Dear colleague,

The time an active-matrix pixel needs to reach its data voltage through a square-law n-type thin-film transistor has a closed form. If the voltage error is to fall from $u_0$ to $u$, the time is
\begin{equation}
t=\frac{C}{ka}\,\ln\frac{u_0\,(u+2a)}{u\,(u_0+2a)},\qquad k=\frac{\mu C_i W}{L},
\label{eq:result}
\end{equation}
where $C$ is the pixel capacitance, $\mu$ the electron mobility, $C_i$ the gate capacitance per area, and $W$ and $L$ the channel width and length. The voltage $a$ is the gate overdrive that remains when the pixel has reached its target. Below I derive this from the channel charge, find which grey-level change is the slowest, and put numbers to a model In-Ga-Zn-O transistor in a display panel.

\section*{Premises and conventions}

All potentials are measured from one common reference. The gate is at $V_G$, the data line at $V_D$ and the pixel node at $V(t)$. The premises are these.
\begin{enumerate}
\item At $t=0$ the gate and the data line are already at $V_G$ and $V_D$, and both stay there while the pixel charges.
\item The pixel node is one plate of a constant capacitance $C$ whose other plate is at a fixed potential. The transistor current is the only current into the node.
\item The channel obeys the gradual-channel description: where its potential is $\varphi$, the mobile electron charge per area has the magnitude $C_i(V_G-V_T-\varphi)$, with one constant threshold voltage $V_T$.
\item Electrons move by drift with a constant mobility $\mu$. Contact resistance is zero.
\item The channel is quasi-static: at each instant the current is the same at every position along it.
\item The overdrive is positive at both ends of the channel.
\end{enumerate}

For a rising pixel voltage I define
\begin{equation}
u=V_D-V,\qquad a=V_G-V_T-V_D>0 .
\label{eq:defs}
\end{equation}
The initial error is $u_0=V_D-V(0)>0$. The current $I$ is counted positive when conventional current flows from the data line into the pixel.

\section*{The channel current}

Let $x$ run from the pixel end of the channel, $x=0$, to the data-line end, $x=L$. It is convenient to follow the local overdrive
\begin{equation}
h(x)=V_G-V_T-\varphi(x).
\end{equation}
Its values at the two ends are
\begin{equation}
h_P=V_G-V_T-V,\qquad h_D=V_G-V_T-V_D .
\label{eq:ends}
\end{equation}

Electrons drift towards higher potential with velocity $\mu\,d\varphi/dx$ along $x$. Because their charge is negative, the conventional current flows along $-x$, towards the pixel, when $d\varphi/dx>0$. Width times charge per area times velocity gives
\begin{equation}
I=W\,C_i h\,\mu\,\frac{d\varphi}{dx}=-\mu C_i W\,h\,\frac{dh}{dx}
=-\frac{\mu C_i W}{2}\,\frac{d(h^2)}{dx}.
\label{eq:drift}
\end{equation}
The second step uses $d\varphi=-dh$, since $V_G$ and $V_T$ do not depend on $x$.

By premise 5, $I$ is independent of $x$, so $h^2$ is a linear function of $x$:
\begin{equation}
h^2(x)=h_P^2+\left(h_D^2-h_P^2\right)\frac{x}{L}.
\end{equation}
Both end values are positive, so $h^2$ is positive throughout. The continuous root that matches the positive end values is then positive everywhere, and the channel holds electrons along its full length. This is the non-saturated regime. Inserting the slope of $h^2$ in (\ref{eq:drift}) gives
\begin{equation}
I=\frac{k}{2}\left(h_P^2-h_D^2\right)
=\frac{k}{2}\,(V_D-V)\,(h_P+h_D),
\label{eq:current}
\end{equation}
because $h_P-h_D=V_D-V$ by (\ref{eq:ends}). The current is the voltage difference times $k$ times the mean of the two end overdrives. Equation (\ref{eq:current}) holds for either direction of current, a property I use later for a falling pixel voltage.

For a rising pixel voltage, (\ref{eq:defs}) and (\ref{eq:ends}) give $h_D=a$ and $h_P=a+u$. Therefore
\begin{equation}
I=\frac{k}{2}\,u\,(u+2a)=k\left(au+\frac{u^2}{2}\right).
\label{eq:chargecurrent}
\end{equation}
The same expression follows from the familiar square-law form $k[(V_{GS}-V_T)V_{DS}-V_{DS}^2/2]$ with the pixel as source, $V_{GS}-V_T=a+u$ and $V_{DS}=u$. The condition $V_{DS}<V_{GS}-V_T$ reads $u<a+u$, which is true for $a>0$. The transistor thus stays out of saturation from the first instant of charging, whatever the size of $u_0$.

\section*{The equation for the error}

The capacitor obeys $C\,dV/dt=I$. Since $V_D$ is constant, $dV/dt=-du/dt$, and
\begin{equation}
C\,\frac{du}{dt}=-\frac{k}{2}\,u\,(u+2a).
\label{eq:ode}
\end{equation}

The constant function $u=0$ solves this equation. Its right-hand side is a polynomial in $u$, so two different solutions cannot meet at a finite time. A solution that starts at $u_0>0$ therefore stays positive, and the right-hand side is then negative, so $u$ decreases strictly. Each value of $u$ is passed once, and $t$ may be treated as a function of $u$:
\begin{equation}
t=\frac{2C}{k}\int_u^{u_0}\frac{dy}{y\,(y+2a)} .
\label{eq:integral}
\end{equation}
The minus sign of (\ref{eq:ode}) has been used to put the larger error at the upper limit.

\section*{The integration}

The integrand splits into partial fractions,
\begin{equation}
\frac{1}{y\,(y+2a)}=\frac{1}{2a}\left(\frac1y-\frac1{y+2a}\right),
\end{equation}
as one confirms by bringing the right-hand side to a common denominator, where the numerator is $(y+2a)-y=2a$. All arguments are positive, so the logarithms are real:
\begin{equation}
t=\frac{2C}{k}\,\frac{1}{2a}\left[\ln\frac{y}{y+2a}\right]_{u}^{u_0}
=\frac{C}{ka}\left[\ln\frac{u_0}{u_0+2a}-\ln\frac{u}{u+2a}\right].
\end{equation}
The factor 2 from the current law cancels the 2 in $2a$. Combining the logarithms gives (\ref{eq:result}).

You may prefer the error that is left after a given charging time. Write $E=\exp(-kat/C)$. Equation (\ref{eq:result}) then says
\begin{equation}
\frac{u}{u+2a}=\frac{u_0}{u_0+2a}\,E .
\end{equation}
Multiplying out gives $u\,(u_0+2a)=u_0E\,(u+2a)$. Collecting the terms in $u$ on the left gives
\begin{equation}
u(t)=\frac{2a\,u_0\,E}{u_0+2a-u_0E},\qquad E=e^{-kat/C}.
\label{eq:inverse}
\end{equation}
At $t=0$, $E=1$ and the right-hand side is $u_0$, as required.

\section*{What the logarithm contains}

Separating the logarithm shows how the pixel differs from a capacitor charged through a fixed resistor:
\begin{equation}
t=\frac{C}{ka}\left[\ln\frac{u_0}{u}-\ln\frac{u_0+2a}{u+2a}\right].
\label{eq:split}
\end{equation}
The first term is the time for a constant conductance $ka$, which is the conductance of the transistor in the limit $u\to0$. The second logarithm is positive because $u_0>u$, so the pixel is faster than this resistor. The reason is in (\ref{eq:chargecurrent}): the conductance $I/u=k(a+u/2)$ exceeds $ka$ while an error remains. The time saved grows as $u$ is made smaller, but it stays below $(C/ka)\ln(1+u_0/2a)$.

The cost of accuracy follows by differentiating (\ref{eq:integral}) with respect to its lower limit:
\begin{equation}
-\frac{dt}{d\ln u}=\frac{2C}{k\,(u+2a)}<\frac{C}{ka}.
\label{eq:accuracy}
\end{equation}
Reducing the permitted error by a factor of ten therefore costs less than $(C/ka)\ln 10$ of additional time.

A second limit shows what happens when the gate drive is barely sufficient. For $a\to0$ at fixed $u$ and $u_0$, use $\ln(1+z)=z+O(z^2)$ in
\begin{equation}
t=\frac{C}{ka}\left[\ln\left(1+\frac{2a}{u}\right)-\ln\left(1+\frac{2a}{u_0}\right)\right]
\;\longrightarrow\;\frac{2C}{k}\left(\frac1u-\frac1{u_0}\right).
\label{eq:azero}
\end{equation}
The exponential approach to the target has turned into an algebraic one. In this limit the time grows as $1/u$ for small $u$, whereas at fixed $a>0$ it grows as $\ln(1/u)$. The overdrive left at the end of charging is thus what secures a rapid final approach.

\section*{The slowest change of level}

A panel has to display every level within its data range, so the charging time to test is the longest one. Let the data levels extend from $0$ to $V_{\max}$, where the lowest level now serves as the reference potential. Let the previous pixel voltage also lie in this range. Define $a$ for the highest level, $a=V_G-V_T-V_{\max}>0$.

Consider any change of level, up or down, at the moment when the error has magnitude $w=|V_D-V|$. The pixel moves towards $V_D$ without crossing it, so both ends of the channel remain between $0$ and $V_{\max}$. The end at the higher potential is at most at $V_{\max}$, and its overdrive is at least $a$. The other end is lower by $w$, and its overdrive is at least $a+w$. Equation (\ref{eq:current}) then gives
\begin{equation}
|I|=\frac{k}{2}\,w\,(h_P+h_D)\ \ge\ \frac{k}{2}\,w\,(w+2a).
\label{eq:bound}
\end{equation}
Equality holds for a rising change that ends at $V_{\max}$, by (\ref{eq:chargecurrent}). The time to reach a permitted error $u$ is the integral of $C\,dw/|I|$ from $u$ to the initial error, and the initial error is at most $V_{\max}$. Both facts point the same way: the rise from $0$ to $V_{\max}$ takes the longest. Equation (\ref{eq:result}) with $u_0=V_{\max}$ is therefore the design condition for all levels.

The opposite change, from $V_{\max}$ down to $0$, makes the difference explicit. Put $b=V_G-V_T$. Now $V=w$, $h_D=b$ and $h_P=b-w$, so that
\begin{equation}
C\,\frac{dw}{dt}=-\frac{k}{2}\,w\,(2b-w).
\end{equation}
Here $w\le V_{\max}<b$, so both end overdrives are positive. With
\begin{equation}
\frac{1}{w(2b-w)}=\frac1{2b}\left(\frac1w+\frac1{2b-w}\right),
\end{equation}
the same integration as before gives the time to fall from error $V_{\max}$ to error $u$:
\begin{equation}
t_{\mathrm{fall}}=\frac{C}{kb}\,\ln\frac{V_{\max}\,(2b-u)}{u\,(2b-V_{\max})}.
\label{eq:fall}
\end{equation}

\section*{A panel at 120 Hz}

Take a panel with 4320 rows, refreshed at 120 Hz. The rows are selected one after another, each once per frame, with no pause between frames. The time per row is the inverse product of the two numbers, 1929 ns. I assume that 300 ns of it are set aside for switching the gate and data lines, which leaves a charging window of 1629 ns during which premise 1 applies.

The transistor is a model In-Ga-Zn-O device, and all its parameters are assumed:
\begin{itemize}
\item mobility $\mu=$ 10 cm$^2$\,V$^{-1}$\,s$^{-1}$ and gate capacitance $C_i=$ 20 nF\,cm$^{-2}$;
\item channel width $W=$ 6 $\mu$m and length $L=$ 4 $\mu$m;
\item threshold voltage $V_T=$ 1 V and gate voltage $V_G=$ 20 V;
\item pixel capacitance $C=$ 0.4 pF and highest data level $V_{\max}=$ 10 V.
\end{itemize}
The permitted error is set at $u=$ 10 mV.

These values give $k=$ 300 nA\,V$^{-2}$ and a final overdrive $a=$ 9 V. The time constant is $C/(ka)=$ 148 ns. For the slowest change, from $0$ to $V_{\max}$, equation (\ref{eq:result}) yields
\begin{equation}
t=\mbox{958 ns}.
\end{equation}
This is shorter than the charging window, so by (\ref{eq:bound}) every change of level in this model reaches the permitted error in time. The fixed conductance $ka$ would need 1023 ns, and the full downward change takes 506 ns by (\ref{eq:fall}).

If the gate stays on for the full window, (\ref{eq:inverse}) gives a remaining error of 0.108 mV. Tightening the target tenfold would add less than 341 ns, by (\ref{eq:accuracy}).

The full rise takes longer than the full fall at every permitted error shown, and it reaches the limit of the charging window only at an error far below the target. The curves give the charging time against the permitted error $u$ for $V_G=$ 20 V and $V_{\max}=$ 10 V, with the other transistor and pixel values as listed above. The fixed conductance $ka$, starting from the same initial error, is slower than the transistor throughout.

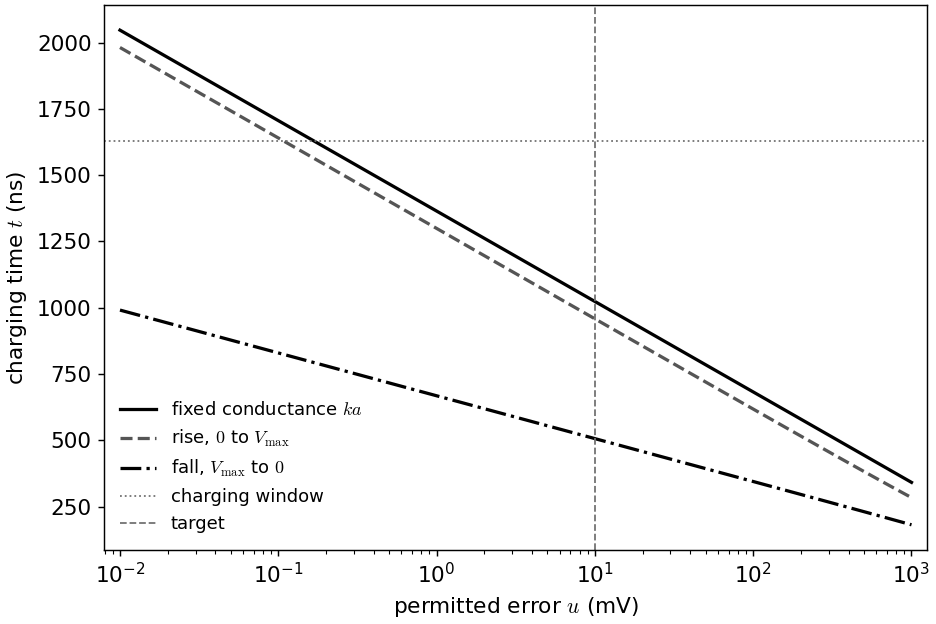

The margin can also be stated as a mobility. With everything else held fixed, $t$ is proportional to $1/\mu$. Setting $t$ equal to the charging window gives the lowest mobility with which this model pixel meets its target: 5.88 cm$^2$\,V$^{-1}$\,s$^{-1}$.